\section{The displaced oscillator: polaron shift and Poisson distribution}

\subsection{Premises and conventions}

A localised electronic system with a ground state $|G\rangle$ and an excited state $|X\rangle$ is coupled to one boson mode of angular frequency $\omega>0$. The mode operators obey $[a,a^\dagger]=1$, and the number states satisfy $a|n\rangle=\sqrt{n}\,|n-1\rangle$ and $a^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle$. We adopt three premises.

\begin{enumerate}
\item The mode is harmonic and has the same frequency in both electronic states. Exciting the system adds a term linear in the mode coordinate, and the mode does not mix $|G\rangle$ with $|X\rangle$.
\item Light couples weakly, so that the golden rule applies, through the dipole operator $\mu\,(|X\rangle\langle G|+|G\rangle\langle X|)$. The constant $\mu$ is independent of the mode coordinate (Condon approximation).
\item Each optical transition starts from the lowest vibrational state belonging to the initial electronic state. The temperature is thus zero, and vibrational relaxation is complete before emission.
\end{enumerate}

With the common zero-point energy $\hbar\omega/2$ dropped, the first premise gives
\begin{equation}
H_{\mathrm{tot}}=|G\rangle\langle G|\,\hbar\omega\,a^\dagger a+|X\rangle\langle X|\,(E_v+H),
\label{eq:do-total}
\end{equation}
where $E_v$ is the electronic excitation energy with the mode held at its original equilibrium position, and
\begin{equation}
H=\hbar\omega\,a^\dagger a+g\,(a+a^\dagger).
\label{eq:do-H}
\end{equation}
The coupling $g$ is a real energy. A complex coupling $g a^\dagger+g^*a$ is brought to this form by absorbing the phase of $g$ into $a$, which leaves the commutator unchanged. In the state $|G\rangle$ the vibrational eigenstates are the $|n\rangle$, with energies $n\hbar\omega$. It remains to find the eigenstates of $H$ and their overlaps with the $|n\rangle$.

\subsection{Diagonalisation by a displacement}

For real $\lambda$ define the displacement operator
\begin{equation}
U(\lambda)=\exp\!\left[\lambda\,(a-a^\dagger)\right].
\label{eq:do-U}
\end{equation}
Its exponent is anti-Hermitian, so $U$ is unitary and $U^\dagger(\lambda)=U(-\lambda)$. To find its action on $a$, differentiate $U^\dagger aU$ with respect to $\lambda$. Since $a-a^\dagger$ commutes with $U$,
\begin{equation}
\frac{d}{d\lambda}\,U^\dagger aU=U^\dagger\,[a,\,a-a^\dagger]\,U=-1 .
\end{equation}
Integrating from $\lambda=0$, where $U=1$, and taking the adjoint gives
\begin{equation}
U^\dagger aU=a-\lambda,\qquad U^\dagger a^\dagger U=a^\dagger-\lambda .
\label{eq:do-shift}
\end{equation}
A shift by a number preserves $[a,a^\dagger]=1$, so the transformation is canonical. Inserting $UU^\dagger=1$ between the factors of $a^\dagger a$ in Eq.~\eqref{eq:do-H}, we obtain
\begin{align}
U^\dagger HU&=\hbar\omega\,(a^\dagger-\lambda)(a-\lambda)+g\,(a+a^\dagger-2\lambda)\nonumber\\
&=\hbar\omega\,a^\dagger a+(g-\hbar\omega\lambda)(a+a^\dagger)+\hbar\omega\lambda^2-2g\lambda .
\end{align}
The linear term vanishes for $\lambda=g/\hbar\omega$. From here on $\lambda$ has this value, and its square is called the Huang--Rhys factor:
\begin{equation}
\lambda=\frac{g}{\hbar\omega},\qquad S=\lambda^2=\left(\frac{g}{\hbar\omega}\right)^2 .
\label{eq:do-S}
\end{equation}
The constant term becomes $g^2/\hbar\omega-2g^2/\hbar\omega=-g^2/\hbar\omega$, and hence
\begin{equation}
U^\dagger HU=\hbar\omega\,a^\dagger a-\frac{g^2}{\hbar\omega}.
\label{eq:do-diag}
\end{equation}
The right side is diagonal in the number states. Applying Eq.~\eqref{eq:do-diag} to $|n\rangle$ and multiplying from the left by $U$ shows that the eigenstates and eigenvalues of $H$ are
\begin{equation}
|\tilde n\rangle=U|n\rangle,\qquad E_n=n\hbar\omega-\frac{g^2}{\hbar\omega},\qquad n=0,1,2,\dots
\label{eq:do-spectrum}
\end{equation}
These states form a complete orthonormal set, because they are the unitary image of one. The level spacing remains $\hbar\omega$, and every level is lowered by the same amount, the polaron shift
\begin{equation}
E_p=\frac{g^2}{\hbar\omega}=S\hbar\omega .
\label{eq:do-Ep}
\end{equation}
No expansion in $g$ was made, so Eq.~\eqref{eq:do-spectrum} holds for any real coupling.

\subsection{The new ground state}

Equation~\eqref{eq:do-shift} can be written $aU=U(a-\lambda)$. Acting on the vacuum, with $a|0\rangle=0$, it gives
\begin{equation}
a|\tilde 0\rangle=-\lambda\,|\tilde 0\rangle .
\label{eq:do-coherent}
\end{equation}
The new ground state is an eigenstate of the annihilation operator, that is, a coherent state, with amplitude $-\lambda$. Equivalently, it is the vacuum of the shifted operator $b=a+\lambda$, in terms of which $H=\hbar\omega\,b^\dagger b-E_p$.

Let $c_n=\langle n|\tilde 0\rangle$. Projecting Eq.~\eqref{eq:do-coherent} on $\langle n|$ and using $\langle n|a=\sqrt{n+1}\,\langle n+1|$ yields a recursion, which is solved by iteration:
\begin{equation}
\sqrt{n+1}\;c_{n+1}=-\lambda\,c_n,\qquad c_n=\frac{(-\lambda)^n}{\sqrt{n!}}\;c_0 .
\end{equation}
The coefficient $c_0=\langle0|U|0\rangle$, including its phase, follows from a differential equation in $\lambda$. Because $\langle0|a^\dagger=0$,
\begin{equation}
\frac{dc_0}{d\lambda}=\langle0|(a-a^\dagger)U|0\rangle=\langle0|a|\tilde0\rangle=-\lambda\,c_0 .
\end{equation}
With $c_0=1$ at $\lambda=0$ the solution is $c_0=e^{-\lambda^2/2}$, so that
\begin{equation}
\langle n|U(\lambda)|0\rangle=e^{-\lambda^2/2}\,\frac{(-\lambda)^n}{\sqrt{n!}} .
\label{eq:do-cn}
\end{equation}
The probability of finding $n$ of the original phonons in the new ground state is therefore the Poisson distribution
\begin{equation}
P_n=|\langle n|\tilde0\rangle|^2=e^{-S}\,\frac{S^n}{n!},
\label{eq:do-poisson}
\end{equation}
which is independent of the sign of $g$. Its moments follow from the generating function
\begin{equation}
\Phi(z)=\sum_{n=0}^\infty P_nz^n=e^{S(z-1)} .
\end{equation}
The value $\Phi(1)=1$ confirms the normalisation. The first two derivatives at $z=1$ give $\langle n\rangle=S$ and $\langle n(n-1)\rangle=S^2$, whence
\begin{equation}
\langle n\rangle=S,\qquad \langle n^2\rangle-\langle n\rangle^2=S .
\label{eq:do-moments}
\end{equation}
Thus $S$ is the mean number of phonons that dress the excitation. These phonons cost the energy $S\hbar\omega$, while by Eq.~\eqref{eq:do-coherent} the coupling term has the expectation value $-2g\lambda=-2S\hbar\omega$. The two contributions add to $-E_p$, in agreement with Eq.~\eqref{eq:do-spectrum}.

\subsection{Phonon replicas and the Stokes shift}

By the second premise, a dipole matrix element is $\mu$ times the overlap of two vibrational states. We define a line shape as the distribution of squared dipole matrix elements over photon energy $E$, normalised to unit area. The powers of $E$ that multiply it in an absorption coefficient or an emission rate are not included in this definition.

The transition between the two lowest vibrational states, called the zero-phonon line, lies at
\begin{equation}
E_{\mathrm{ZPL}}=E_v-S\hbar\omega .
\end{equation}
By the third premise, absorption starts from $|G\rangle|0\rangle$. It ends in $|X\rangle|\tilde n\rangle$ at the photon energy $E_v+E_n=E_{\mathrm{ZPL}}+n\hbar\omega$. The overlap is $\langle\tilde n|0\rangle=\langle n|U(-\lambda)|0\rangle$, which is Eq.~\eqref{eq:do-cn} with the sign of $\lambda$ reversed, and its square is $P_n$. Emission starts from $|X\rangle|\tilde0\rangle$ and ends in $|G\rangle|n\rangle$ at the photon energy $E_{\mathrm{ZPL}}-n\hbar\omega$, with the squared overlap $|c_n|^2=P_n$. The two line shapes are
\begin{align}
I_{\mathrm{abs}}(E)&=\sum_{n=0}^\infty P_n\,\delta(E-E_{\mathrm{ZPL}}-n\hbar\omega),\nonumber\\
I_{\mathrm{em}}(E)&=\sum_{n=0}^\infty P_n\,\delta(E-E_{\mathrm{ZPL}}+n\hbar\omega).
\label{eq:do-lines}
\end{align}
They are mirror images about $E_{\mathrm{ZPL}}$. The lines with $n\ge1$ are the phonon replicas. From Eq.~\eqref{eq:do-poisson}, the zero-phonon weight and the ratio of successive weights are
\begin{equation}
P_0=e^{-S},\qquad \frac{P_n}{P_{n-1}}=\frac{S}{n} .
\label{eq:do-ratio}
\end{equation}
In particular, the weight of the first replica divided by that of the zero-phonon line equals $S$.

By Eq.~\eqref{eq:do-moments}, each spectrum has the standard deviation $\sqrt S\,\hbar\omega$, and the centroids are
\begin{equation}
\bar E_{\mathrm{abs}}=E_{\mathrm{ZPL}}+S\hbar\omega=E_v,\qquad
\bar E_{\mathrm{em}}=E_{\mathrm{ZPL}}-S\hbar\omega .
\end{equation}
We define the Stokes shift as the distance between the centroids:
\begin{equation}
\Delta=\bar E_{\mathrm{abs}}-\bar E_{\mathrm{em}}=2S\hbar\omega=2E_p .
\label{eq:do-stokes}
\end{equation}
The distance between the strongest lines is a different quantity. Equation~\eqref{eq:do-ratio} shows that the weights rise while $n<S$ and fall once $n>S$. For non-integer $S$ the strongest line therefore has $n=\lfloor S\rfloor$, and the strongest absorption and emission lines are $2\lfloor S\rfloor\hbar\omega$ apart. For $S<1$ both coincide with the zero-phonon line, although $\Delta$ is positive for any nonzero coupling.

The zero-phonon line fades as the coupling grows, and the replicas take over in turn as the strongest line, with $P_n$ overtaking $P_{n-1}$ at $S=n$. The curves are the first four weights of Eq.~\eqref{eq:do-poisson}, which depend on $S$ alone and are the same in absorption and emission. The vertical line marks $S=0.398$ for the model CdSe dot treated below, where the zero-phonon line still dominates.

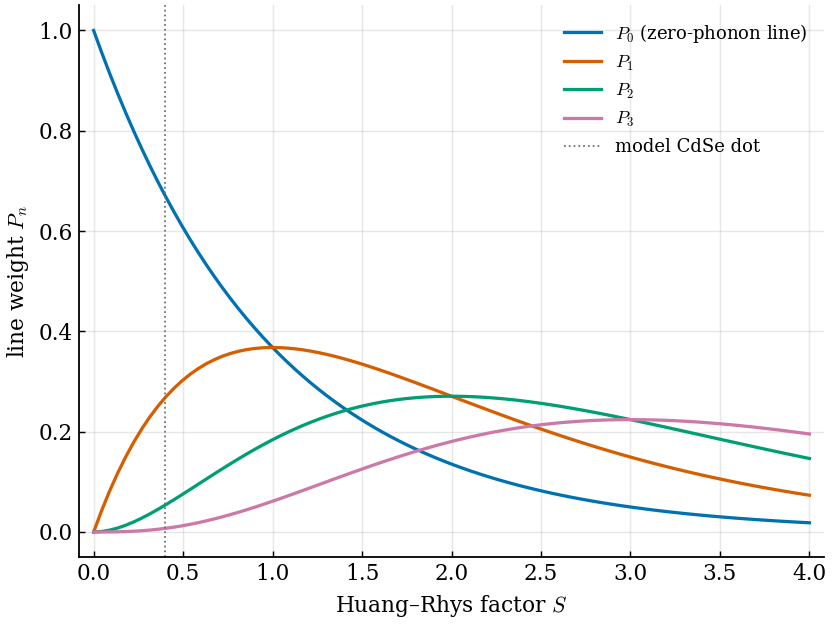

The factor 2 in Eq.~\eqref{eq:do-stokes} can also be read from the potential energies. In the dimensionless coordinate $\xi=(a+a^\dagger)/\sqrt2$ they are
\begin{equation}
V_G(\xi)=\tfrac12\hbar\omega\,\xi^2,\qquad
V_X(\xi)=E_v+\tfrac12\hbar\omega\,\xi^2+\sqrt2\,g\,\xi .
\end{equation}
The minimum of $V_X$ lies at $\xi_0=-\sqrt2\,\lambda$. In going from $0$ to $\xi_0$, the potential $V_X$ falls by $E_p$ and $V_G$ rises by $E_p$. The gap $V_X-V_G$ thus shrinks from $\bar E_{\mathrm{abs}}$ to $\bar E_{\mathrm{em}}$, by $2E_p$ in all.

\subsection{Coupling to longitudinal optical phonons in a sphere}

To obtain $g$ for a quantum dot, we model the dot as a sphere of radius $R$ made of an isotropic polar continuum with dispersionless optical phonons, and use SI units. In $|G\rangle$ the sphere contains no free charge. In $|X\rangle$ it contains an electron and a hole with fixed, spherically symmetric densities. If $Q(r)$ is their net charge within the radius $r$, Gauss's law gives the radial electric displacement
\begin{equation}
D(r)=\frac{Q(r)}{4\pi r^2} .
\label{eq:do-gauss}
\end{equation}
It vanishes for $r\ge R$, because the pair is neutral.

By symmetry this charge drives the spherically symmetric radial motion of the ions. Let $w(r)$ be their relative displacement, scaled so that the kinetic energy density is $\dot w^2/2$. Let $\omega_T$ be the frequency set by the short-range restoring force, and $\gamma w$ the ionic polarisation. With the high-frequency dielectric constant $\varepsilon_\infty$, the electric field $\mathcal E$ obeys $D=\varepsilon_0\varepsilon_\infty\mathcal E+\gamma w$. The energy density is the sum of the kinetic, elastic and electrostatic parts:
\begin{align}
u&=\tfrac12\dot w^2+\tfrac12\omega_T^2w^2+\frac{(D-\gamma w)^2}{2\varepsilon_0\varepsilon_\infty}\nonumber\\
&=\tfrac12\dot w^2+\tfrac12\omega^2w^2-\frac{\gamma Dw}{\varepsilon_0\varepsilon_\infty}+\frac{D^2}{2\varepsilon_0\varepsilon_\infty}.
\label{eq:do-density}
\end{align}
Here $\omega^2=\omega_T^2+\gamma^2/(\varepsilon_0\varepsilon_\infty)$ defines the longitudinal optical (LO) frequency. The last term does not contain $w$ and contributes a constant to $E_v$.

The constant $\gamma$ can be eliminated in favour of the static dielectric constant $\varepsilon_s$. In equilibrium $\partial u/\partial w=0$ gives $w=\gamma\mathcal E/\omega_T^2$, so that $\varepsilon_s=\varepsilon_\infty+\gamma^2/(\varepsilon_0\omega_T^2)$. It follows that $\omega^2=\omega_T^2\,\varepsilon_s/\varepsilon_\infty$ and
\begin{equation}
\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}
=\frac{\gamma^2}{\varepsilon_0\omega_T^2\varepsilon_\infty\varepsilon_s}
=\frac{\gamma^2}{\varepsilon_0\varepsilon_\infty^2\omega^2} .
\label{eq:do-eps}
\end{equation}

Now expand $w=\sum_kq_kf_k(r)$ in real functions orthonormal over the sphere. The first two terms of Eq.~\eqref{eq:do-density} integrate to $\sum_k(\dot q_k^2+\omega^2q_k^2)/2$ in any such basis, so we may choose
\begin{equation}
f_0=-\frac{D}{\|D\|},\qquad \|D\|^2=\int D^2\,d^3r .
\end{equation}
By orthogonality the coupling term integrates to $\gamma\|D\|q_0/(\varepsilon_0\varepsilon_\infty)$. The other modes have the same Hamiltonian in both electronic states and stay in their vacuum during a transition. Quantising with $q_0=\sqrt{\hbar/2\omega}\,(a+a^\dagger)$ produces Eq.~\eqref{eq:do-H} with
\begin{equation}
g=\frac{\gamma\|D\|}{\varepsilon_0\varepsilon_\infty}\sqrt{\frac{\hbar}{2\omega}} .
\end{equation}
Squaring, dividing by $\hbar\omega$ and using Eqs.~\eqref{eq:do-eps} and \eqref{eq:do-gauss} gives the polaron shift
\begin{equation}
E_p=\frac{\|D\|^2}{2\varepsilon_0}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right)
=\frac1{8\pi\varepsilon_0}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right)\int_0^R\frac{Q(r)^2}{r^2}\,dr .
\label{eq:do-EpQ}
\end{equation}
If the electron and hole densities coincide, $Q$ vanishes and the model has no replicas.

\subsection{Numerical illustration: a model CdSe dot}

Take a dot of radius $R=2$~nm. For CdSe we use the compiled room-temperature values $\varepsilon_s=9.5$ and $\varepsilon_\infty=6.1$ (Rakita 2019), treated in the model as isotropic and independent of temperature and size. The LO energy is an assumed parameter, $\hbar\omega=25$~meV. We place the electron in the lowest state of a hard-walled sphere of radius $R$, and the hole in that of a concentric sphere of radius $\eta R$, with the assumed ratio $\eta=0.6$. The results below belong to this model.

The electron wave function is proportional to $\sin(\pi x)/x$ with $x=r/R$, so its normalised radial probability density is $2\sin^2\pi x$. The probability enclosed within $x$ is
\begin{equation}
F(x)=\int_0^x2\sin^2\pi y\,dy=x-\frac{\sin2\pi x}{2\pi}\qquad(0\le x\le1),
\end{equation}
and $F=1$ for $x>1$. With the elementary charge $e$, the enclosed charge is $Q=e\,[F(x/\eta)-F(x)]$, and Eq.~\eqref{eq:do-EpQ} becomes
\begin{equation}
E_p=\frac{e^2J}{8\pi\varepsilon_0R}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right),\qquad
J=\int_0^1\frac{[F(x/\eta)-F(x)]^2}{x^2}\,dx .
\end{equation}
Numerical integration gives $J=0.471$. With $e^2/(8\pi\varepsilon_0R)=360$~meV and $1/\varepsilon_\infty-1/\varepsilon_s=0.0587$, Eqs.~\eqref{eq:do-Ep} and \eqref{eq:do-S} yield
\begin{equation}
E_p=9.95\ \mathrm{meV},\qquad S=0.398,\qquad |g|=15.8\ \mathrm{meV}.
\end{equation}
The first four lines of Eq.~\eqref{eq:do-lines} lie at the following distances from $E_{\mathrm{ZPL}}$, above it in absorption and below it in emission.

\begin{center}
\begin{tabular}{cccc}
\hline
$n$ & $n\hbar\omega$ (meV) & $P_n$ & $P_n/P_0$\\
\hline
0 & 0 & 0.6717 & 1\\
1 & 25 & 0.2673 & 0.3979\\
2 & 50 & 0.0532 & 0.0792\\
3 & 75 & 0.0071 & 0.0105\\
\hline
\end{tabular}
\end{center}

Since $S<1$, the zero-phonon line is the strongest line of both spectra, carrying the fraction $e^{-S}=0.672$ of the weight. The replicas carry the remaining 0.328 and displace the two centroids in opposite directions, giving the Stokes shift $\Delta=2S\hbar\omega=19.9$~meV.